# Maximum melt depth held out by a porous silicon nitride coating

Liquid silicon stands in a casting crucible whose floor carries a porous coating of oxidised silicon nitride. In the model treated here the melt does not wet the coating, and the pores are straight cylinders. The quantity to be derived is the greatest melt depth $H_{\max}$ at which the melt stays at the mouth of a pore. *Infiltration* means that the melt leaves the mouth and fills the length of the pore.

## Premises and conventions

The coordinate $z$ points downward and is zero on the top face of the coating. The flat free surface of the melt lies at $z=-H$, so $H$ is the melt depth. The *meniscus* is the interface between melt and gas that spans a pore. The *contact line* is the circle on which the meniscus meets the solid.

**P1. Pore.** The pore is a vertical circular cylinder of radius $r$ and length $L$ in a rigid solid. Its wall meets the horizontal top face in a sharp, right-angled rim.

**P2. Melt.** The melt is an incompressible liquid of density $\rho$ at uniform temperature, in a uniform gravitational acceleration $g$. Its free surface is so wide that the level and area of that surface are taken as unchanged when a pore fills.

**P3. Gas.** The gas is treated as weightless. It has the constant pressure $p_a$ above the melt and the constant pressure $p_g$ in the pore, whose far end is vented. For the main result the vent leads to the furnace atmosphere, so that $p_g=p_a$.

**P4. Interfaces.** The liquid–gas, solid–liquid and solid–gas interfaces have constant free energies per unit area $\gamma$, $\gamma_{sl}$ and $\gamma_{sg}$. The wall is smooth and uniform, and it neither dissolves nor reacts. The contact angle $\theta$ is measured through the liquid and has one value for advancing and receding motion. A non-wetted wall has $\pi/2<\theta<\pi$. Angles in formulas are in radians.

**P5. Loading.** The depth is raised slowly from zero, so that the melt passes through states of rest. The melt covers the top face up to the rim, and the meniscus is symmetric about the axis of the pore.

**P6. Small meniscus.** The hydrostatic pressure is taken as uniform over the meniscus, with the value it has at the level of the contact line. Step 9 replaces this premise by two assumptions stated there and bounds the resulting change.

## Step 1. The pressure that drives the melt into the pore

> **Predict.** The furnace pressure is doubled, and the pore is vented to the furnace. Does the pressure difference across the meniscus change?

Consider a horizontal slab of melt of thickness $dz$. At rest, the pressure on its lower face exceeds that on its upper face by the slab's weight per unit area, so $dp/dz=\rho g$. The free surface is flat, so the liquid just beneath it has the pressure $p_a$. Integration from $z=-H$ gives

$$p(z)=p_a+\rho g\,(H+z).$$

Let the contact line lie at depth $z=s$, with $s=0$ at the rim. The liquid pressure there exceeds the pressure of the pore gas by

$$\Delta p(s)=p_a-p_g+\rho g\,(H+s). \tag{1}$$

For a pore vented to the furnace the two gas pressures cancel. The load on a meniscus at the rim is then

$$\Delta p(0)=\rho g H. \tag{2}$$

Doubling the furnace pressure raises the pressure on both sides of the meniscus by the same amount and leaves the load unchanged. The load is also independent of the pore radius.

## Step 2. The cost of wetting the wall

> **Predict.** The melt covers a patch of wall that was dry. For $\theta>\pi/2$, does the interfacial free energy rise or fall?

Covering a patch of area $dA_w$ removes that much solid–gas interface and creates the same area of solid–liquid interface. The free energy changes by $(\gamma_{sl}-\gamma_{sg})\,dA_w$. For the smooth, uniform, inert wall of P4, Young's equation relates the three interfacial energies to the contact angle:

$$\gamma_{sg}-\gamma_{sl}=\gamma\cos\theta.$$

The cost of wetting is therefore

$$(\gamma_{sl}-\gamma_{sg})\,dA_w=-\gamma\cos\theta\,dA_w. \tag{3}$$

For $\theta>\pi/2$ the cosine is negative, and wetting raises the free energy. The two solid energies enter through their difference, which Young's equation has replaced by $\gamma$ and $\theta$. The state of oxidation of the nitride is thus represented in the model by the value of $\theta$.

## Step 3. One balance for every small displacement

> **Predict.** A small volume of melt is transferred from the free surface into the pore. List the energies that change and the pressures that do work.

Define $G$ as the sum of the interfacial free energies and the gravitational energy of the melt, minus the work done on the melt by the two gases. At constant temperature and constant gas pressures, a stable state of rest is a local minimum of $G$.

Transfer a volume $dV_{\mathrm{in}}$ from the free surface to the meniscus. It descends through the height $H+s$, so the gravitational energy changes by $-\rho g(H+s)\,dV_{\mathrm{in}}$. The gas above the melt does the work $p_a\,dV_{\mathrm{in}}$, and the pore gas does the work $-p_g\,dV_{\mathrm{in}}$. By equation (1), these three contributions to $dG$ add up to $-\Delta p\,dV_{\mathrm{in}}$.

The displacement may also change the meniscus area by $dA$ and the wetted wall area by $dA_w$. Adding these terms, with equation (3) for the wall, gives

$$dG=\gamma\,dA-\gamma\cos\theta\,dA_w-\Delta p\,dV_{\mathrm{in}}. \tag{4}$$

Two kinds of motion let melt into the pore. The meniscus can bulge while its contact line stays fixed, or the contact line can slide down the wall. Steps 4 and 5 treat the bulging, and Step 6 treats the sliding.

## Step 4. The shape of the bulge

> **Predict.** The contact line is held at the rim and a uniform pressure difference acts on the meniscus. What shape does the meniscus take, and how many numbers describe it?

The Young–Laplace law for an interface at rest states that $\Delta p$ equals $\gamma$ times the sum of the two principal curvatures. By P6 this sum is the same everywhere on the meniscus. A surface of revolution that crosses its axis smoothly and has a constant, nonzero sum of curvatures is part of a sphere. The meniscus is therefore a spherical cap on a base of radius $r$, and one number describes it: the depth $h$ of its lowest point below the contact line.

Let $R$ be the radius of the sphere. For $h\le r$ its centre lies on the axis at the height $R-h$ above the plane of the contact line. Pythagoras' theorem gives $R^2=r^2+(R-h)^2$, and hence

$$R=\frac{r^2+h^2}{2h}. \tag{5}$$

A spherical zone of height $h$ has the area $2\pi Rh$, so the area of the cap is

$$A=\pi\,(r^2+h^2). \tag{6}$$

A horizontal slice at the height $u$ above the lowest point is a disc whose squared radius is $R^2-(R-u)^2=2Ru-u^2$. Summing the slices and inserting equation (5) gives the volume of the cap:

$$V=\int_0^h\pi\,(2Ru-u^2)\,du=\pi Rh^2-\frac{\pi h^3}{3}=\frac{\pi h}{6}\,(3r^2+h^2). \tag{7}$$

Let $\psi$ be the angle between the meniscus and the horizontal at the contact line. It equals the angle between the axis and the radius of the sphere drawn to that line. Therefore

$$\sin\psi=\frac{r}{R}=\frac{2rh}{r^2+h^2},\qquad h=r\tan\frac{\psi}{2}, \tag{8}$$

where the second form follows from the half-angle identity $\sin\psi=2t/(1+t^2)$ with $t=\tan(\psi/2)$. A flat meniscus has $\psi=0$, and a hemisphere has $\psi=\pi/2$.

## Step 5. The pressure that a pinned meniscus carries

> **Predict.** As the bulge deepens, does the pressure it carries rise without limit? Does the contact angle appear in the answer?

With the contact line fixed, $dA_w=0$ and $dV_{\mathrm{in}}=dV$. Equations (6) and (7) give

$$\frac{dA}{dh}=2\pi h,\qquad \frac{dV}{dh}=\frac{\pi}{2}\,(r^2+h^2).$$

Equation (4) then becomes

$$\frac{\partial G}{\partial h}=2\pi\gamma h-\frac{\pi}{2}\,(r^2+h^2)\,\Delta p.$$

At rest this derivative vanishes. Solving for the pressure difference and using equations (5) and (8) gives

$$\Delta p=\frac{4\gamma h}{r^2+h^2}=\frac{2\gamma}{R}=\frac{2\gamma\sin\psi}{r}. \tag{9}$$

The middle form agrees with the Young–Laplace law for a sphere, whose two principal curvatures are both $1/R$.

To test stability, differentiate once more at fixed $\Delta p$ and then insert equation (9):

$$\frac{\partial^2G}{\partial h^2}=2\pi\gamma-\pi h\,\Delta p=2\pi\gamma\,\frac{r^2-h^2}{r^2+h^2}.$$

This is positive for $h<r$, so a pinned cap shallower than a hemisphere is stable against a change of its depth. As the load grows from zero, $\psi$ grows from zero and the meniscus carries the load by curving more strongly. By equation (9), the pressure carried by a pinned cap reaches its maximum, $2\gamma/r$, at the hemisphere.

The contact angle is absent from equation (9), because no wall has been wetted. Whether the contact line stays at the rim until the hemisphere is reached is decided by the sliding motion.

## Step 6. When the contact line leaves the rim

> **Predict.** Slide the whole cap down the pore by $ds$ without changing its shape. Which of $A$, $A_w$ and $V_{\mathrm{in}}$ change, and by how much?

The cap keeps its area, so $dA=0$. A ring of wall of area $dA_w=2\pi r\,ds$ is wetted. The melt in the pore gains a cylinder of volume $dV_{\mathrm{in}}=\pi r^2\,ds$. A simultaneous small change of $h$ adds nothing in first order, because $\partial G/\partial h=0$. Equation (4) gives

$$\frac{\partial G}{\partial s}=-2\pi r\gamma\cos\theta-\pi r^2\,\Delta p. \tag{10}$$

The first term is the cost of wetting per unit length, and it is positive for a non-wetted wall. The second term is the work of the pressure difference per unit length. They cancel when $\Delta p$ equals the **entry pressure**

$$P_c=-\frac{2\gamma\cos\theta}{r}=\frac{2\gamma\,|\cos\theta|}{r}\qquad\left(\frac{\pi}{2}<\theta<\pi\right). \tag{11}$$

With this definition, equation (10) reads

$$\frac{\partial G}{\partial s}=\pi r^2\,(P_c-\Delta p). \tag{12}$$

For $\Delta p<P_c$, a downward move of the contact line raises $G$. The line cannot move up the wall, because the wall ends at the rim and P5 keeps the top face covered. The pinned state is then a local minimum of $G$. For $\Delta p>P_c$, a downward move lowers $G$, and the melt enters.

> **Predict.** At the moment of entry, what angle does the meniscus make with the pore wall?

A flat meniscus meets the vertical wall at a right angle. A downward bulge with slope $\psi$ opens the angle measured through the liquid to $\theta_w=\pi/2+\psi$, so that $\cos\theta_w=-\sin\psi$. Inserting equation (9) into equation (10) gives

$$\frac{\partial G}{\partial s}=2\pi r\gamma\,(-\cos\theta-\sin\psi)=2\pi r\gamma\,(\cos\theta_w-\cos\theta). \tag{13}$$

The derivative is positive while $\theta_w<\theta$ and vanishes at $\theta_w=\theta$. The contact line therefore leaves the rim when the meniscus meets the wall at the contact angle, that is, at the slope

$$\psi_c=\theta-\frac{\pi}{2}.$$

Since $\theta<\pi$, this slope is less than $\pi/2$. The contact line is released before the cap becomes a hemisphere, so every pinned cap on the way to entry is stable by Step 5. The threshold is $P_c$, which is smaller than $2\gamma/r$ by the factor $|\cos\theta|$.

## Step 7. The maximum melt depth

> **Predict.** Combine the load of Step 1 with the entry pressure of Step 6. If the pore radius is halved, what happens to the depth that can be held?

For equal gas pressures the load at the rim is $\rho gH$, by equation (2). The meniscus stays pinned while $\rho gH<P_c$. Setting the load equal to the entry pressure of equation (11) gives the result:

$$\boxed{\,H_{\max}=\frac{2\gamma\,|\cos\theta|}{\rho\,g\,r}\,} \tag{14}$$

It holds under P1 to P6, with $p_g=p_a$ and $\pi/2<\theta<\pi$.

Halving the radius doubles $H_{\max}$. The reason is visible in equation (10): the resisting term is proportional to the circumference of the pore, while the driving term is proportional to its cross-section. Their ratio is proportional to $1/r$.

The condition on $\theta$ is part of the result. For $\theta\le\pi/2$ the first term of equation (10) is zero or negative, so $\partial G/\partial s<0$ at every positive depth. Such a pore holds out no melt, and equation (14) with its absolute value does not apply to it.

## Step 8. What happens beyond the threshold

> **Predict.** The depth slightly exceeds $H_{\max}$ and the melt starts into the pore. Does it come to rest part of the way down? Would a thicker coating stop it?

For equal gas pressures, equation (1) gives $\Delta p(s)=\rho g(H+s)$, and equation (14) gives $P_c=\rho gH_{\max}$. By equation (12), the net downward force on the meniscus at depth $s$ is

$$f(s)=-\frac{\partial G}{\partial s}=\pi r^2\rho g\,(H+s-H_{\max}). \tag{15}$$

The resistance of the wall is the same at every depth, whereas the hydrostatic load grows as the meniscus descends. If $H>H_{\max}$, the force is positive at the rim and increases with $s$. There is no position of rest on the wall, and the melt advances to the far end of the cylinder. The length $L$ does not enter the threshold, so a thicker coating with the same pores has the same $H_{\max}$.

If $H<H_{\max}$, the force is upward for $s<s_*$, where

$$s_*=H_{\max}-H.$$

A contact line displaced by less than $s_*$ is pushed back to the rim. Integrating equation (15) gives the free energy along this path:

$$G(s)-G(0)=\pi r^2\rho g\left[(H_{\max}-H)\,s-\frac{s^2}{2}\right],\qquad 0\le s\le\min(s_*,L).$$

In a pore longer than $s_*$, the force changes from upward to downward at $s_*$, so that point is an unstable equilibrium. In a pore shorter than $s_*$, the force is upward along the whole wall. As $H$ rises to $H_{\max}$, the distance $s_*$ shrinks to zero and the minimum at the rim disappears.

## Step 9. Restoring the weight of the bulge

> **Predict.** Premise P6 left out the growth of pressure between the rim and the bottom of the bulge. Does restoring it raise or lower the depth at which the contact line is released?

Drop P6, keep $p_g=p_a$, and place the contact line at the rim. Let $x$ be the distance from the axis and $w(x)$ the depth of the meniscus below the rim, with $w(r)=0$. Define the local slope angle $\varphi$ by $\tan\varphi=-dw/dx$, so that $\varphi(0)=0$ and $\varphi(r)=\psi$. In place of P6, make two assumptions. The bulge is shallower than the melt is deep, $0\le w<H$, and the pinned meniscus, with its weight included, stays stable until its rim slope reaches $\psi_c$.

The principal curvatures of this surface of revolution are $d(\sin\varphi)/dx$ and $(\sin\varphi)/x$. The Young–Laplace law with the local hydrostatic pressure reads

$$\gamma\left(\frac{d\sin\varphi}{dx}+\frac{\sin\varphi}{x}\right)=\frac{\gamma}{x}\,\frac{d}{dx}\,(x\sin\varphi)=\rho g\,(H+w). \tag{16}$$

Multiply by $2\pi x$ and integrate from $0$ to $r$. The integral of $2\pi xw$ is the volume $V$ of the bulge, whatever its shape, so

$$2\pi r\gamma\sin\psi=\rho g\,(\pi r^2H+V). \tag{17}$$

The left side is the upward pull of the surface tension around the contact line. The right side is the weight of the melt column above the pore together with the weight of the bulge.

When this meniscus slides down by $ds$, the pressure difference does the work $\rho g(\pi r^2H+V)\,ds$. By equation (17) that work equals $2\pi r\gamma\sin\psi\,ds$. Equation (13) therefore still holds. Since the pinned meniscus is assumed to stay stable up to the slope $\psi_c$, release occurs at that slope, where $\sin\psi=|\cos\theta|$. Solving equation (17) for the release depth $H_*$ gives

$$H_*=H_{\max}-\frac{V}{\pi r^2}. \tag{18}$$

The weight of the bulge lowers the release depth by the mean depth of the bulge.

> **Predict.** The shape is no longer a spherical cap. Which simple solid encloses the bulge and so bounds $V$?

Integrate equation (16) from the axis to $x$ and use $0\le w<H$:

$$0<\frac{\sin\varphi}{x}=\frac{\rho g}{\gamma x^2}\int_0^x\big(H+w(x')\big)\,x'\,dx'<\frac{\rho gH}{\gamma}.$$

The sum of the two curvatures is at least $\rho gH/\gamma$, by equation (16). One of them is smaller than this value, so the other, $d(\sin\varphi)/dx$, is positive. The slope thus increases from the axis to the rim, and $\varphi\le\psi$ everywhere.

Integrating the slope inward from the rim gives $w(x)\le(r-x)\tan\psi$. The bulge lies inside the cone that is tangent to it at the rim, and

$$V\le\int_0^r2\pi x\,(r-x)\tan\psi\,dx=\frac{\pi r^3}{3}\tan\psi.$$

At release, $\tan\psi_c=|\cos\theta|/\sin\theta$. Inserting the bound into equation (18) and dividing by equation (14) gives

$$0<\frac{H_{\max}-H_*}{H_{\max}}\le\frac{\mathrm{Bo}}{6\sin\theta},\qquad \mathrm{Bo}=\frac{\rho gr^2}{\gamma}. \tag{19}$$

The Bond number $\mathrm{Bo}$ is the ratio of the hydrostatic pressure change $\rho gr$ over one pore radius to the capillary pressure scale $\gamma/r$. Under the two assumptions of this step, equation (19) shows that equation (14) gives the release depth to a small relative error when $\mathrm{Bo}\ll6\sin\theta$.

## Step 10. Conditions on a coating

> **Predict.** A coating contains separate cylindrical pores with different radii and the same contact angle. Does the mean radius, the smallest radius or the largest radius decide when infiltration begins?

All pore mouths on the floor carry the same load $\rho gH$, and the entry pressure falls as the radius grows. The widest pore is therefore entered first. For a prescribed melt depth, solving equation (14) for the radius shows that a pore stays empty when

$$r<r_c=\frac{2\gamma\,|\cos\theta|}{\rho gH}. \tag{20}$$

For a prescribed depth and radius, the same inequality is a condition on the contact angle. Writing $|\cos\theta|=\sin(\theta-\pi/2)$ gives

$$\theta>\theta_{\min}=\frac{\pi}{2}+\arcsin\frac{\rho gHr}{2\gamma}, \tag{21}$$

provided that $\rho gHr<2\gamma$. By equation (9), the arcsine is the slope $\psi$ of the pinned meniscus under that load.

> **Predict.** The gas above the melt is now held at a higher pressure than the pore gas. How does the limiting depth change?

Steps 3 to 6 used the pressure difference without reference to its origin, so the threshold is still $\Delta p(0)=P_c$. Equation (1) with unequal gas pressures gives the limiting depth

$$H_{\lim}=H_{\max}-\frac{p_a-p_g}{\rho g}. \tag{22}$$

An excess pressure above the melt uses up part of the entry pressure and lowers the depth that is held. At a given depth $H$, the pore stays empty while $p_a-p_g<P_c-\rho gH$.

## Numerical illustration: a coating under 25 cm of silicon

Take a melt depth of 25 cm, equal gas pressures and a gravitational acceleration of 9.81 m/s². The silicon melt and the oxidised nitride coating are represented by the assumed parameters in the table, and the results belong to this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Surface tension of the melt | $\gamma$ | 0.75 N/m |
| Density of the melt | $\rho$ | 2500 kg/m³ |
| Contact angle on the coating | $\theta$ | 100° |
| Pore radius | $r$ | 1 µm |
| Pore length | $L$ | 200 µm |

> **Predict.** Evaluate the load from equation (2) and the entry pressure from equation (11). Does the pore stay empty?

The load at the pore mouth is 6.13 kPa. The contact angle gives $|\cos\theta|$ = 0.174, so the entry pressure is 260 kPa. The entry pressure exceeds the load, and the meniscus stays pinned at the rim.

Under this load, equation (9) gives the meniscus a rim slope of 0.234°, compared with the 10° needed for release. By equation (8), its lowest point lies 2.04 nm below the rim. By equation (21), any contact angle that exceeds a right angle by more than 0.234° would keep this pore empty.

At the assumed contact angle, equation (20) shows that pores with radii below 42.5 µm stay empty. The assumed pore would also withstand an excess gas pressure above the melt of up to 254 kPa, by equation (22). The distance $s_*$ of Step 8 is 10.4 m, which exceeds the pore length, so a contact line displaced to any point on the wall is pushed back to the rim.

The Bond number is 3.27 × 10⁻⁸. Under the two assumptions of Step 9, equation (19) shows that the weight of the bulge lowers the release depth by a fraction of at most 5.5 × 10⁻⁹, which is less than one part in a million.

Equation (14) gives the maximum melt depth held out by the model coating as **10.6 m**, which is 42.5 times the 25 cm of silicon that it carries.

How wide may a pore be before it lets the melt in, and how much does the contact angle matter? The plot shows $H_{\max}$ from equation (14) against the pore radius for contact angles of 92°, 100° and 140°, with $\gamma$ and $\rho$ as in the table: the depth falls as $1/r$ and is greater for a larger angle. A pore stays empty where its line lies above the melt depth of 25 cm, which at the assumed angle of 100° holds for radii below $r_c$ = 42.5 µm.

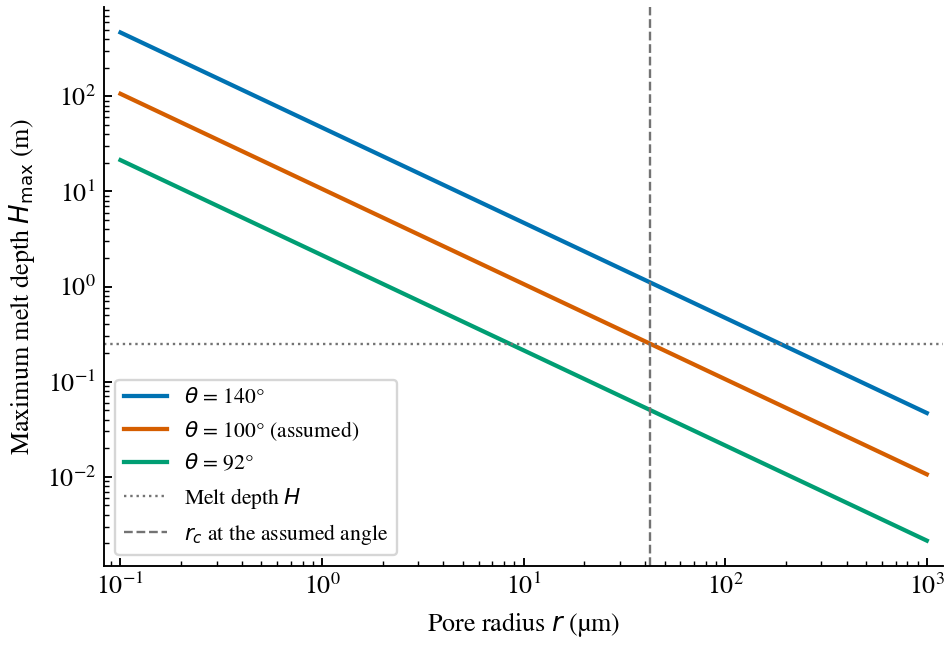

